\section*{Flux dependence and reversal of ion-beam-induced crystallisation}

\subsection*{Statement}

An amorphous layer lies on a crystal of the same substance, with a planar interface between them. An ion beam of flux $f$ (ions per area and time) crosses this interface at the absolute temperature $T$. The interface velocity $v$ is counted positive when the crystal grows and negative when the amorphous layer grows. Under the premises listed below, the steady velocity is
\begin{equation}
v(f,T)=B\,f^{1/2}\,e^{-E/2k_{\mathrm B}T}-A\,f ,
\label{eq:main}
\end{equation}
where $E>0$ is the activation energy of a defect hop, $A$ is the crystal volume amorphised per ion at the interface, and $B$ is a constant determined by the defect kinetics. The motion reverses at the flux
\begin{equation}
f_{\mathrm R}(T)=\left(\frac{B}{A}\right)^{2}e^{-E/k_{\mathrm B}T}.
\label{eq:fR}
\end{equation}
The crystal grows for $0<f<f_{\mathrm R}$ and is amorphised for $f>f_{\mathrm R}$. Growth is fastest at
\begin{equation}
f_{\mathrm m}=\frac{f_{\mathrm R}}{4},\qquad
v_{\mathrm m}=\frac{A f_{\mathrm R}}{4}.
\label{eq:max}
\end{equation}
At a fixed flux $f<(B/A)^2$ the reversal occurs at the temperature
\begin{equation}
T_{\mathrm R}(f)=\frac{E}{k_{\mathrm B}\ln\!\left[B^{2}/(A^{2}f)\right]},
\label{eq:TR}
\end{equation}
with growth above $T_{\mathrm R}$ and amorphisation below it.

\subsection*{Premises}

\begin{enumerate}
\item Each ion creates on average $g$ mobile defects in a thin layer at the interface. The defects stay in this layer as it moves. Their number per interface area is $n$, taken as uniform along the interface. Creation is treated as continuous in time, and defects created thermally are left out.
\item A defect hops at the rate $\Gamma=\nu e^{-E/k_{\mathrm B}T}$, with a constant attempt frequency $\nu$.
\item A hop brings the defect to another one with probability $sn$, where $s$ is a constant capture area and $sn<1$. The two defects then annihilate. There is no other loss of defects.
\item Each hop, including the last one, adds on average the volume $\omega$ to the crystal. Apart from annihilation, hopping does not use up defects.
\item Each ion turns on average the crystal volume $A$ at the interface into amorphous material, independently of the other ions.
\item The quantities $g,\nu,s,\omega,A$ and $E$ are positive and do not depend on $f$ or $T$ for a given ion species and energy. The temperature is held fixed during irradiation, and the amorphous layer is thick enough for the interface not to reach the surface.
\end{enumerate}

\subsection*{Proof of the velocity law}

\paragraph{Defect balance.}
There are $n\Gamma$ hops per area and time. By premise 3 a fraction $sn$ of them ends in an annihilation, so annihilations occur at the rate $s\Gamma n^2$. Each event is counted once, through the defect that makes the final hop, and each event removes two defects. Together with the creation rate $gf$ this gives
\begin{equation}
\frac{dn}{dt}=gf-2s\Gamma n^{2}.
\label{eq:balance}
\end{equation}
The positive steady solution follows by setting the right-hand side to zero:
\begin{equation}
n_{\mathrm s}=\left(\frac{gf}{2s\Gamma}\right)^{1/2}.
\label{eq:ns}
\end{equation}

\paragraph{Approach to the steady state.}
Let the beam be switched on at $t=0$ with $n(0)=0$. The solution of \eqref{eq:balance} is
\begin{equation}
n(t)=n_{\mathrm s}\tanh\frac{t}{\tau},\qquad
\tau=\frac{1}{\sqrt{2s\Gamma g f}} .
\label{eq:tanh}
\end{equation}
To verify it, note that $n_{\mathrm s}/\tau=gf$ and $2s\Gamma n_{\mathrm s}^{2}=gf$. The left-hand side of \eqref{eq:balance} is then $gf\,[1-\tanh^2(t/\tau)]$, which equals the right-hand side. The initial condition also holds, and the solution is unique because the right-hand side of \eqref{eq:balance} is a polynomial in $n$. Since $\tanh(t/\tau)\to1$ for $t\to\infty$, the defect density tends to $n_{\mathrm s}$.

\paragraph{Crystallisation and amorphisation.}
The crystal volume gained per interface area and time is a velocity. By premise 4 the hops contribute $\omega\Gamma n$, and by premise 5 the ions take away $Af$. In the steady state,
\begin{equation}
v=\omega\Gamma n_{\mathrm s}-Af
=\omega\left(\frac{g\Gamma f}{2s}\right)^{1/2}-Af .
\label{eq:vmicro}
\end{equation}
The hop rate enters the growth term as $\Gamma$ and the defect density as $\Gamma^{-1/2}$. Their product varies as $\Gamma^{1/2}$, which is why half the hop energy appears in the exponent. Inserting $\Gamma=\nu e^{-E/k_{\mathrm B}T}$ gives \eqref{eq:main} with
\begin{equation}
B=\omega\left(\frac{g\nu}{2s}\right)^{1/2}.
\label{eq:B}
\end{equation}

\subsection*{Proof of the reversal and of the maximum}

Write $b=Be^{-E/2k_{\mathrm B}T}$, so that $v=bf^{1/2}-Af$. For $f>0$ the condition $v=0$ requires $f^{1/2}=b/A$. Squaring gives $f=b^2/A^2$, which is \eqref{eq:fR}. Hence $b=A f_{\mathrm R}^{1/2}$, and the velocity becomes
\begin{equation}
v=A f^{1/2}\left(f_{\mathrm R}^{1/2}-f^{1/2}\right).
\label{eq:factor}
\end{equation}
The factor in front of the bracket is positive. The sign of $v$ is therefore the sign of $f_{\mathrm R}-f$, which proves the stated ranges of growth and amorphisation.

Completing the square in $f^{1/2}$ gives
\begin{equation}
v=A f_{\mathrm R}\left[\frac14-\left(\sqrt{\frac{f}{f_{\mathrm R}}}-\frac12\right)^{2}\right].
\label{eq:square}
\end{equation}
The squared term is never negative and vanishes at $f=f_{\mathrm R}/4$ alone. This is the maximum over all positive fluxes, with the value given in \eqref{eq:max}.

For the reversal temperature, set $f_{\mathrm R}(T)=f$ and take the logarithm:
\begin{equation}
\frac{E}{k_{\mathrm B}T}=\ln\frac{B^2}{A^2f}.
\end{equation}
For $f<(B/A)^2$ the logarithm is positive, and solving for $T$ gives \eqref{eq:TR}. Because $f_{\mathrm R}$ increases with $T$, the condition $f<f_{\mathrm R}(T)$ is equivalent to $T>T_{\mathrm R}(f)$.

\subsection*{Consequences}

\paragraph{Hops per defect.}
In the steady state the number of hops per created defect is
\begin{equation}
N_{\mathrm h}=\frac{\Gamma n_{\mathrm s}}{gf}=\frac{1}{2sn_{\mathrm s}},
\label{eq:hops}
\end{equation}
where the second form uses $gf=2s\Gamma n_{\mathrm s}^2$. A larger flux raises $n_{\mathrm s}$, so each defect meets a partner after fewer hops. The crystal volume gained per ion is
\begin{equation}
\frac{v}{f}=g\omega N_{\mathrm h}-A .
\label{eq:perion}
\end{equation}
The first term falls as $f^{-1/2}$, while the loss $A$ per ion stays constant. Reversal occurs when $N_{\mathrm h}=A/(g\omega)$, a number that does not depend on temperature. By \eqref{eq:hops} the defect density at reversal, $g\omega/(2sA)$, is also independent of temperature.

\paragraph{Apparent activation energy.}
Let $\beta=1/(k_{\mathrm B}T)$ and let $f<f_{\mathrm R}$ be fixed. Differentiating \eqref{eq:main} gives $-\partial v/\partial\beta=(E/2)\,bf^{1/2}$. Division by $v$ and use of $Af/(bf^{1/2})=\sqrt{f/f_{\mathrm R}}$ lead to
\begin{equation}
E_{\mathrm a}=-\frac{\partial\ln v}{\partial\beta}
=\frac{E/2}{1-\sqrt{f/f_{\mathrm R}}}.
\label{eq:Ea}
\end{equation}
The apparent energy tends to $E/2$ for $f\to0$, equals $E$ at $f=f_{\mathrm R}/4$, and diverges as the flux approaches $f_{\mathrm R}$ from below. In contrast, a plot of $\ln f_{\mathrm R}$ against $\beta$ is a straight line of slope $-E$.

\paragraph{Displacement after a given fluence.}
Let $h$ be the displacement of the interface since the beam was switched on. During the build-up of defects the growth term is $\omega\Gamma n_{\mathrm s}\tanh(t/\tau)$. Integrating the velocity over time gives
\begin{equation}
h(t)=vt-\omega\Gamma n_{\mathrm s}\tau\int_0^{t/\tau}(1-\tanh u)\,du ,
\end{equation}
with $v$ the steady velocity. From \eqref{eq:ns} and \eqref{eq:tanh}, $\Gamma n_{\mathrm s}\tau=1/(2s)$. Since $1-\tanh u=2e^{-2u}/(1+e^{-2u})$ is the derivative of $-\ln(1+e^{-2u})$,
\begin{equation}
h(t)=vt-\frac{\omega}{2s}\left[\ln2-\ln\!\left(1+e^{-2t/\tau}\right)\right].
\label{eq:h}
\end{equation}
The build-up thus costs at most the thickness $\omega\ln2/(2s)$, whatever the flux and temperature. For a fluence $\Phi$ the irradiation time is $t=\Phi/f$, and the first term of \eqref{eq:h} is $(v/f)\Phi$. Two beams of equal fluence can therefore move the interface in opposite directions.

\subsection*{Numerical illustration}

Consider a model silicon interface under 1.5 MeV Xe ions at 500 K. The ion energy enters through $g$ and $A$. All kinetic parameters are assumed, so the results belong to the model:

\begin{center}
\begin{tabular}{ll}
\hline
Assumed parameter & Value\\
\hline
hop energy $E$ & 1.2 eV\\
attempt frequency $\nu$ & 10¹³ s$^{-1}$\\
defects per ion $g$ & 10\\
capture area $s$ & 0.5 nm$^2$\\
crystallised volume per hop $\omega$ & 0.02 nm$^3$\\
amorphised volume per ion $A$ & 2 nm$^3$\\
\hline
\end{tabular}
\end{center}

The hop rate is $\Gamma=$ 8.03 s$^{-1}$. Equation \eqref{eq:B} gives $B=$ 2.00 × 10⁵ nm$^2$\,s$^{-1/2}$, and \eqref{eq:fR} then gives the reversal flux
\begin{center}
$f_{\mathrm R}=$ 8.03 × 10¹¹ cm$^{-2}$\,s$^{-1}$.
\end{center}
Growth is fastest at $f_{\mathrm R}/4=$ 2.01 × 10¹¹ cm$^{-2}$\,s$^{-1}$. The table compares this flux with a lower flux of 10¹¹ cm$^{-2}$\,s$^{-1}$ and a higher flux of 10¹² cm$^{-2}$\,s$^{-1}$. Each beam delivers the same fluence of 10¹⁴ cm$^{-2}$, starting without mobile defects.

\begin{center}
\begin{tabular}{lccc}
\hline
Quantity & lower flux & $f_{\mathrm R}/4$ & higher flux\\
\hline
$n_{\mathrm s}$ (nm$^{-2}$) & 0.0353 & 0.0500 & 0.112\\
hops per defect $N_{\mathrm h}$ & 28.3 & 20 & 8.96\\
steady velocity $v$ (nm/s) & 0.00367 & 0.00401 & −0.00208\\
irradiation time $t$ (s) & 1000 & 498 & 100\\
build-up time $\tau$ (s) & 3.53 & 2.49 & 1.12\\
displacement $h$ (nm) & 3.65 & 1.99 & −0.222\\
\hline
\end{tabular}
\end{center}

In all three cases $sn_{\mathrm s}$ is below one tenth, consistent with premise 3. The lower flux lies below $f_{\mathrm R}$ and the crystal grows. The higher flux lies above $f_{\mathrm R}$, and the same fluence moves the interface into the crystal. The intermediate flux has the largest velocity, but the lower flux gives the largest displacement for the common fluence, because $v/f$ decreases with flux.

The plot below shows the steady velocity $v$ against the flux $f$ at 490 K, 500 K and 510 K, with all assumed parameters held fixed. Each curve rises to a maximum and then falls through zero at the reversal flux, beyond which the crystal is amorphised. At higher temperature the maximum is higher, and both it and the reversal lie at larger flux.

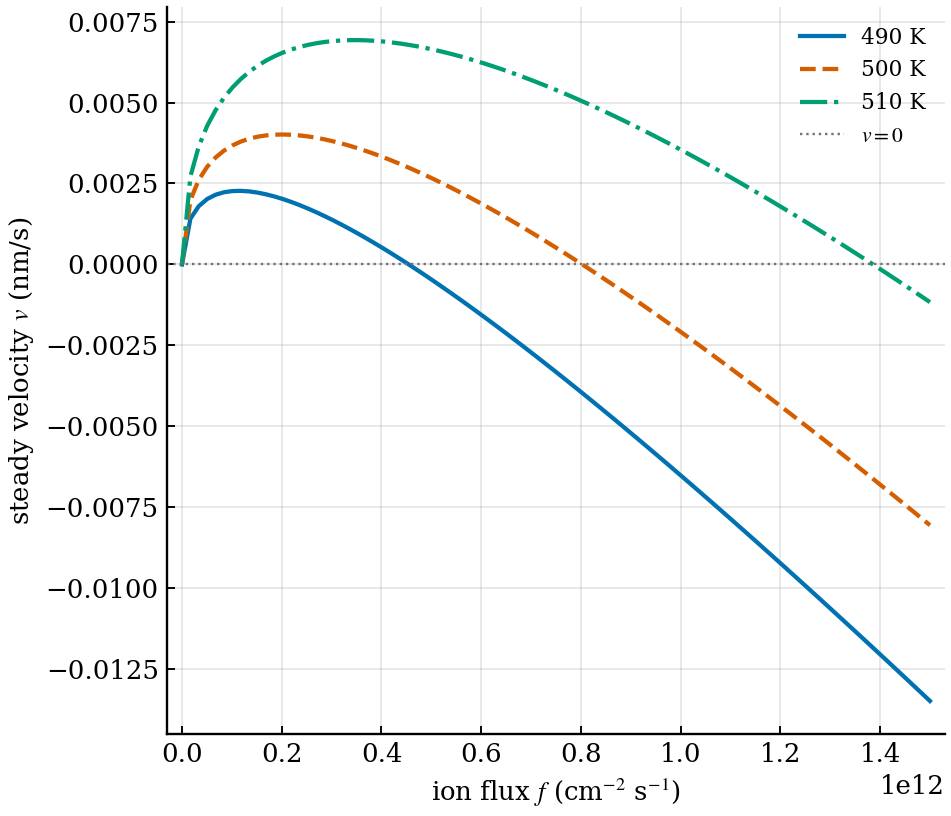

By \eqref{eq:TR} the reversal temperature for the higher flux is 504.0 K. At this flux the model interface is amorphised at 500 K and would recrystallise above 504.0 K.